# When do holes follow the dopants? A quasi-neutrality criterion for graded doping

In a graded p-type layer the holes diffuse away from the heavily doped part until an electric field holds them back. That field needs a space charge, so the hole density $p(x)$ differs in general from the density of ionised acceptors. The derivation below finds this difference, bounds it, and applies it to a Gaussian implant.

## 1. Premises and conventions

1. The layer varies along $x$ alone and is in thermal equilibrium at a uniform temperature $T$.
2. The permittivity $\varepsilon$ is uniform. The band edges shift rigidly with the electrostatic potential $\psi$.
3. Holes obey Boltzmann statistics, and electrons are left out of the charge density.
4. $N(x)>0$ is the density of ionised acceptors. It is smooth. Sections 2 to 6 take it as a fixed function of position; Section 7 lets the ionisation depend on $p$.
5. $q>0$ is the elementary charge, $k$ is Boltzmann's constant, $\ln$ is the natural logarithm, and a prime means $d/dx$. The logarithm of a density is taken after division by a fixed unit density, which drops out on differentiation.

## 2. One equation for the hole density

Holes carry charge $+q$ and ionised acceptors carry $-q$. Poisson's equation is therefore

$$\psi''=-\frac{q}{\varepsilon}\,(p-N).$$

A hole has potential energy $q\psi$, so Boltzmann statistics give $p=p_r\,e^{-q\psi/kT}$ with a constant $p_r$. Taking the logarithm and differentiating twice gives

$$(\ln p)''=-\frac{q}{kT}\,\psi''.$$

Inserting Poisson's equation removes the potential:

$$a\,(\ln p)''=p-N,\qquad a=\frac{\varepsilon kT}{q^2}.$$

This is the Poisson-Boltzmann equation in terms of the density. The constant $a$ has the dimension of an inverse length. The local Debye length is defined by

$$L(x)^2=\frac{a}{N(x)}=\frac{\varepsilon kT}{q^2N(x)}.$$

For electrons and ionised donors, the sign of the carrier charge and the sign of the fixed charge both change. The equation for $\ln n$ then has the same form, so the results of Sections 3 to 6 for the carrier density hold for n-type layers as well. The electric field that belongs to a given density profile changes sign.

## 3. Iteration around neutrality

Measure the departure from neutrality by

$$w=\ln\frac{p}{N},\qquad u=\frac{p-N}{N}=e^w-1.$$

Since $\ln p=\ln N+w$, dividing the Poisson-Boltzmann equation by $N$ gives

$$u=g+L^2w'',\qquad g(x)=L(x)^2\,(\ln N)''.$$

The function $g$ is a pure number at each position. It compares the square of the Debye length with the curvature of the logarithmic doping profile.

Now keep the profile $N(x)$ fixed and order the terms by powers of $a$.

**First pass.** Put $p=N$ into the left side of the Poisson-Boltzmann equation. The right side then gives

$$p=N+a(\ln N)'',\qquad\text{that is}\qquad u=g.$$

**Second pass.** The first pass gives $w=\ln(1+g)=g-g^2/2+\dots$. Because $g$ is of first order in $a$, the term $L^2(g^2)''$ is of third order. Through second order the result is therefore

$$\frac{p-N}{N}=L^2(\ln N)''+L^2\left[L^2(\ln N)''\right]''+\dots$$

The first term has the sign of the curvature of $\ln N$. Where this term dominates the departure from neutrality, holes are missing if $\ln N$ is concave, as around a doping peak, and in excess if it is convex, as in a doping valley.

The iteration is local: it uses the doping and its derivatives at one position. It contains no information about a contact, a surface or another boundary. The next section supplies a bound that includes the boundaries.

## 4. A bound that does not rely on the series

Consider an interval $x_1\le x\le x_2$ on which $w$ is twice continuously differentiable.

Suppose that $w$ has its largest value at an interior point $x_m$. Then $w''(x_m)\le0$, and the relation $u=g+L^2w''$ gives

$$u(x_m)\le g(x_m).$$

Since $u=e^w-1$ increases with $w$, the largest value of $u$ lies at the same point. If the largest value lies at an end instead, it is $u(x_1)$ or $u(x_2)$. The same argument with $w''\ge0$ applies to the smallest value. Together,

$$\min\{u(x_1),u(x_2),\min g\}\le u(x)\le\max\{u(x_1),u(x_2),\max g\}.$$

If both ends are neutral, so that $u(x_1)=u(x_2)=0$, this reduces to

$$\left|\frac{p-N}{N}\right|\le\max_{x_1\le x\le x_2}L^2\left|(\ln N)''\right|.$$

This is the quasi-neutrality criterion:

$$\boxed{L(x)^2\left|\frac{d^2\ln N}{dx^2}\right|\ll1\ \text{ throughout the interval, with both ends close to neutral.}}$$

The condition on the ends is part of the criterion. The exponential profile shows why.

## 5. The exponential profile and the reach of its ends

Let $N=N_0e^{-x/\lambda}$ with $\lambda>0$. Its logarithm is a straight line, so $(\ln N)''=0$. Inserting $p=N$ into the Poisson-Boltzmann equation makes both sides zero. The neutral density is thus a solution without approximation, provided that the boundary conditions agree with it.

The field $E=-\psi'$ follows from the Boltzmann relation:

$$E=\frac{kT}{q}(\ln p)'=-\frac{kT}{q\lambda}.$$

It is uniform and points toward the heavily doped side. A uniform field needs no space charge in the interior, which agrees with $p=N$.

Suppose next that one end imposes a small disturbance $w$. With $g=0$ and $e^w-1\approx w$, the equation becomes

$$L^2w''=w,\qquad L(x)^2=\frac{a}{N_0}\,e^{x/\lambda}.$$

Use the variable

$$z(x)=\frac{2\lambda}{L(x)},\qquad z'=-\frac{z}{2\lambda}.$$

Applying the chain rule twice gives

$$w''=\frac{1}{4\lambda^2}\left(z^2\frac{d^2w}{dz^2}+z\frac{dw}{dz}\right).$$

Since $1/L^2=z^2/(4\lambda^2)$, the disturbance obeys

$$z^2\frac{d^2w}{dz^2}+z\frac{dw}{dz}-z^2w=0.$$

This is the modified Bessel equation of order zero. Its solutions are $I_0(z)$ and $K_0(z)$. The variable $z$ grows toward the heavily doped side, and $K_0$ decreases with $z$. The function $K_0$ therefore describes a disturbance that enters from the lightly doped end and dies out toward the heavily doped side.

Its two limiting forms give the reach of that end:

- For $z\gg1$, $K_0(z)\approx\sqrt{\pi/(2z)}\,e^{-z}$. The disturbance falls exponentially in $z$.
- For $z\ll1$, $K_0(z)\approx-\ln(z/2)-\gamma_E$, where $\gamma_E$ is Euler's constant. Since $\ln z$ is linear in $x$, the disturbance changes linearly with position.

"Away from the ends" therefore has to be measured with the Debye length. A disturbance from the lightly doped end is screened where $L\ll2\lambda$. Where $L\gg2\lambda$, it is not screened exponentially, although $g=0$ there.

## 6. The Gaussian profile

Let $x$ be the distance from the doping peak, and let $s$ be the straggle, that is, the standard deviation of the profile:

$$N=N_p\,e^{-x^2/(2s^2)}.$$

Two derivatives of $\ln N=\ln N_p-x^2/(2s^2)$ give $(\ln N)''=-1/s^2$. Define the density

$$N_*=\frac{a}{s^2}=\frac{\varepsilon kT}{q^2s^2}.$$

Then $g=-L^2/s^2=-N_*/N$, and the first pass gives

$$p-N=-N_*.$$

To this order the missing hole density is the same at every position. It is a small fraction of the doping where $N\gg N_*$. At $N=N_*$ the Debye length equals the straggle, and the first pass would give $p=0$, which no Boltzmann factor allows.

### The second term

Write $\delta=N_*/N$. Since $1/N$ is proportional to $e^{x^2/(2s^2)}$,

$$\delta''=\frac{\delta}{s^2}\left(1+\frac{x^2}{s^2}\right).$$

With $g=-\delta$ and $L^2=s^2\delta$, the second term of the iteration is

$$L^2g''=-\delta^2\left(1+\frac{x^2}{s^2}\right).$$

Its ratio to the first term is $\delta(1+x^2/s^2)$. The first term is a useful estimate where this ratio is small. In the tail this is a stricter demand than $\delta\ll1$, because $x^2/s^2$ exceeds one there.

The extra factor has a direct meaning. The local decay length of the Gaussian is $\lambda_{\rm loc}=N/|N'|=s^2/|x|$, so $\delta x^2/s^2=L^2/\lambda_{\rm loc}^2$. This is the same comparison of Debye length and decay length that governs the end of an exponential profile.

The second term overtakes the first at $x/s$ = 2.34, before the doping has fallen to $N_*$ at $x/s$ = 3.03. The curves are the magnitudes of the two terms against the distance from the peak, for a fully ionised Gaussian with $N_p/N_*$ held at 100.

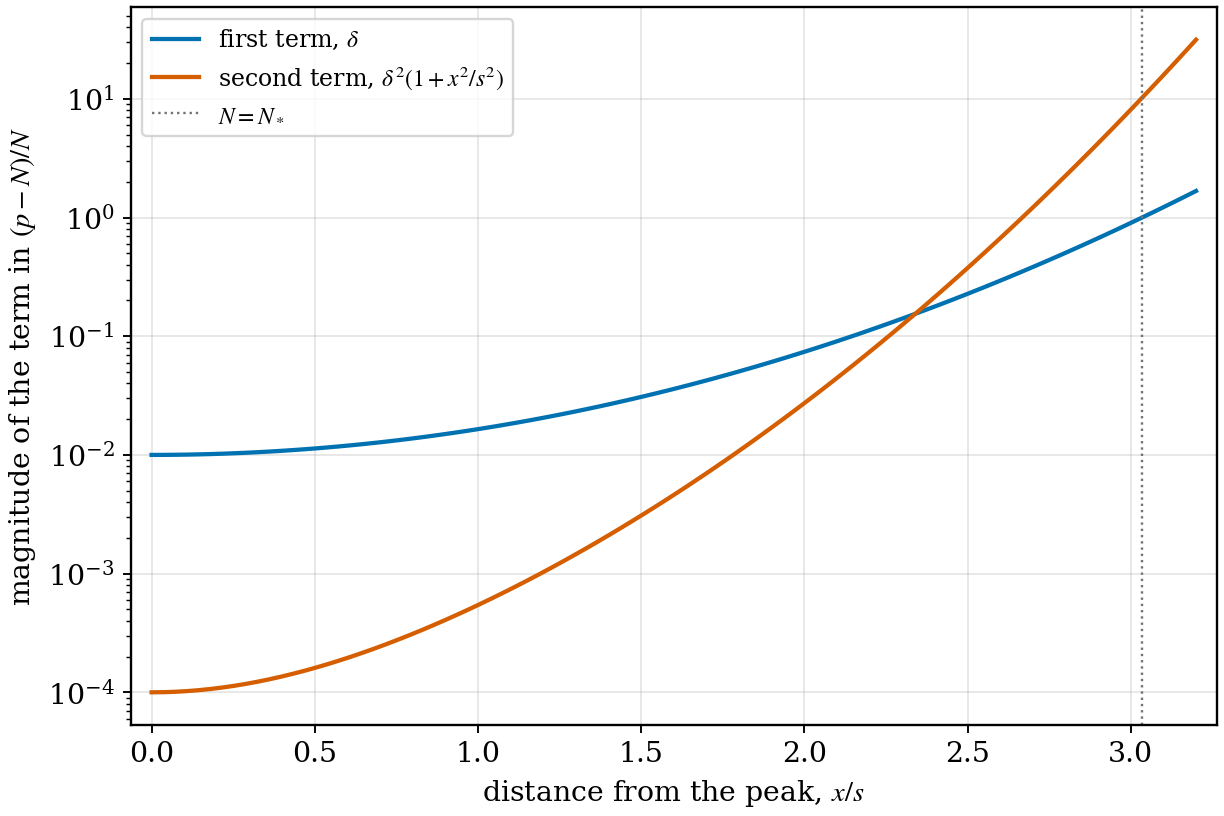

### Failure in the tail, without a series

A bound from the positivity of $p$ shows that the threshold $N_*$ is not a product of the truncated series. Since $p>0$, the Poisson-Boltzmann equation gives

$$(\ln p)''=\frac{p-N}{a}>-\frac{N}{a}.$$

Subtracting $(\ln N)''=-1/s^2$ and using $a=N_*s^2$ gives

$$w''>\frac{1}{s^2}\left(1-\frac{N}{N_*}\right).$$

Where $N<N_*$, the right side is positive and $w=\ln(p/N)$ is forced to curve upward. It cannot stay at zero.

To put a size on this, take a stretch of length $h$ in the tail with $N\le N_*/2$, and call its midpoint $m$. On the stretch $w''>1/(2s^2)$, so the function $w-(x-m)^2/(4s^2)$ is convex. The sum of its two end values exceeds twice its midpoint value, which means

$$w\!\left(m+\tfrac h2\right)+w\!\left(m-\tfrac h2\right)-2w(m)>\frac{h^2}{8s^2}.$$

The left side is at most four times the largest $|w|$ on the stretch. Hence

$$\max|w|>\frac{h^2}{32s^2}.$$

For $h=2s$, the logarithm of $p/N$ reaches a magnitude above $1/8$ somewhere on the stretch.

### A closed solution as a check

Choose the hole density itself as a Gaussian, $p=P\,e^{-x^2/(2s^2)}$. The Poisson-Boltzmann equation then gives the doping that belongs to it:

$$N=p-a(\ln p)''=P\,e^{-x^2/(2s^2)}+N_*.$$

A Gaussian hole density thus requires a Gaussian doping on a uniform pedestal of height $N_*$. The missing hole density equals $N_*$ at every position, in agreement with the first pass for the plain Gaussian.

## 7. Partly ionised acceptors

Let $N_A(x)$ now be the total acceptor density, with no donors present. For one acceptor level at energy $E_A$ above the valence band edge, with degeneracy factor $\gamma$ and effective valence-band density of states $N_v$, Fermi statistics of the level give

$$N_A^-=\frac{N_A}{1+p/p_1},\qquad p_1=\frac{N_v}{\gamma}\,e^{-E_A/kT}.$$

The Poisson-Boltzmann equation becomes

$$a(\ln p)''=p-\frac{N_A}{1+p/p_1}.$$

**Neutral density.** Setting the right side to zero defines $p_0(x)$ through $p_0(1+p_0/p_1)=N_A$. The positive root is

$$p_0=\frac{p_1}{2}\left(\sqrt{1+\frac{4N_A}{p_1}}-1\right).$$

**First correction.** Put $p=p_0e^w$ and expand the right side to first order in $w$. Its derivative with respect to $\ln p$, taken at $p_0$, is

$$p_0+\frac{N_A\,p_0/p_1}{(1+p_0/p_1)^2}=p_0(1+\theta),\qquad\theta=\frac{p_0}{p_0+p_1}.$$

The last step used $N_A=p_0(1+p_0/p_1)$. To first order in $a$,

$$w=\frac{a}{p_0}\,\frac{(\ln p_0)''}{1+\theta}.$$

**At the peak of a Gaussian.** Differentiating $\ln N_A=\ln p_0+\ln(1+p_0/p_1)$ gives $(\ln N_A)'=(1+\theta)(\ln p_0)'$. A second differentiation produces a term $\theta'(\ln p_0)'$, which vanishes at the peak because $(\ln p_0)'=0$ there. Hence $(\ln p_0)''=-1/[s^2(1+\theta)]$, and

$$w_{\rm peak}=-\frac{N_*}{p_0(1+\theta)^2}.$$

For $p_0\ll p_1$, $\theta$ tends to zero and the fully ionised result $-N_*/N$ returns.

**In the tail.** Since $N_A^-\le N_A$, positivity of $p$ still gives $(\ln p)''>-N_A/a$. The failure bound of Section 6 therefore holds unchanged for $w_A=\ln(p/N_A)$, with $N$ replaced by $N_A$. Partial ionisation does not remove the threshold at $N_A=N_*$.

## 8. Illustration: an aluminium implant in 4H-SiC at 600 K

The implant is represented by a Gaussian acceptor profile with an assumed peak density of 2 × 10¹⁸ cm$^{-3}$ and an assumed straggle of 50 nm. The relative permittivity is assumed to be 10. The acceptor level is assumed to lie 0.2 eV above the valence band edge with an assumed degeneracy factor of 4. Each band has an assumed effective density of states of 10²⁰ cm$^{-3}$. The numbers below belong to this model.

**Threshold.** The material constant is $a$ = 2.86 × 10⁵ cm$^{-1}$. Dividing by $s^2$ gives

$N_*$ = 1.14 × 10¹⁶ cm$^{-3}$.

The acceptor profile falls to this density at a distance $s\sqrt{2\ln(N_p/N_*)}$ = 161 nm from the peak.

**Peak.** The level gives $p_1$ = 5.22 × 10¹⁷ cm$^{-3}$. The neutral hole density at the peak is $p_0$ = 7.94 × 10¹⁷ cm$^{-3}$, below one hundredth of the effective density of states, as Boltzmann statistics require. With $\theta$ = 0.603, the first correction is $w_{\rm peak}$ = −0.00560. With disturbances from the surface and other ends left out, the holes at the peak thus lie 0.56 percent below the neutral density.

**Tail.** The acceptor density reaches $N_*/2$ at 171 nm from the peak. Take the stretch of length $2s$ that begins there. Neutrality would require $|\ln(p/N_A)|=\ln(1+p_0/p_1)$, which is at most $N_*/(2p_1)$ = 0.0109. The failure bound requires a magnitude above $1/8$ somewhere on the stretch, more than ten times as much. At that place the hole density differs from the acceptor density by more than 11.75 percent.

**Electrons.** The compiled band gap is 3.26 eV (Deguchi 2016), and it is assumed to hold at 600 K. With the assumed densities of states, the intrinsic density is $n_i=N_v\,e^{-E_g/2kT}$ = 2.04 × 10⁶ cm$^{-3}$. At the far end of the stretch $N_A$ = 8.23 × 10¹¹ cm$^{-3}$, and a hole density equal to $N_A$ would go with an electron density $n_i^2/N_A$ = 5.03 cm$^{-3}$. Holes that followed the acceptors would thus outnumber the electrons on the whole stretch. Then $p-n-N_A^->-N_A^-$, so including the electrons leaves the contradiction with neutrality in place.

In this model the holes follow the neutral density closely at the peak of the implant, and they cannot follow the acceptors through the tail below $N_*$.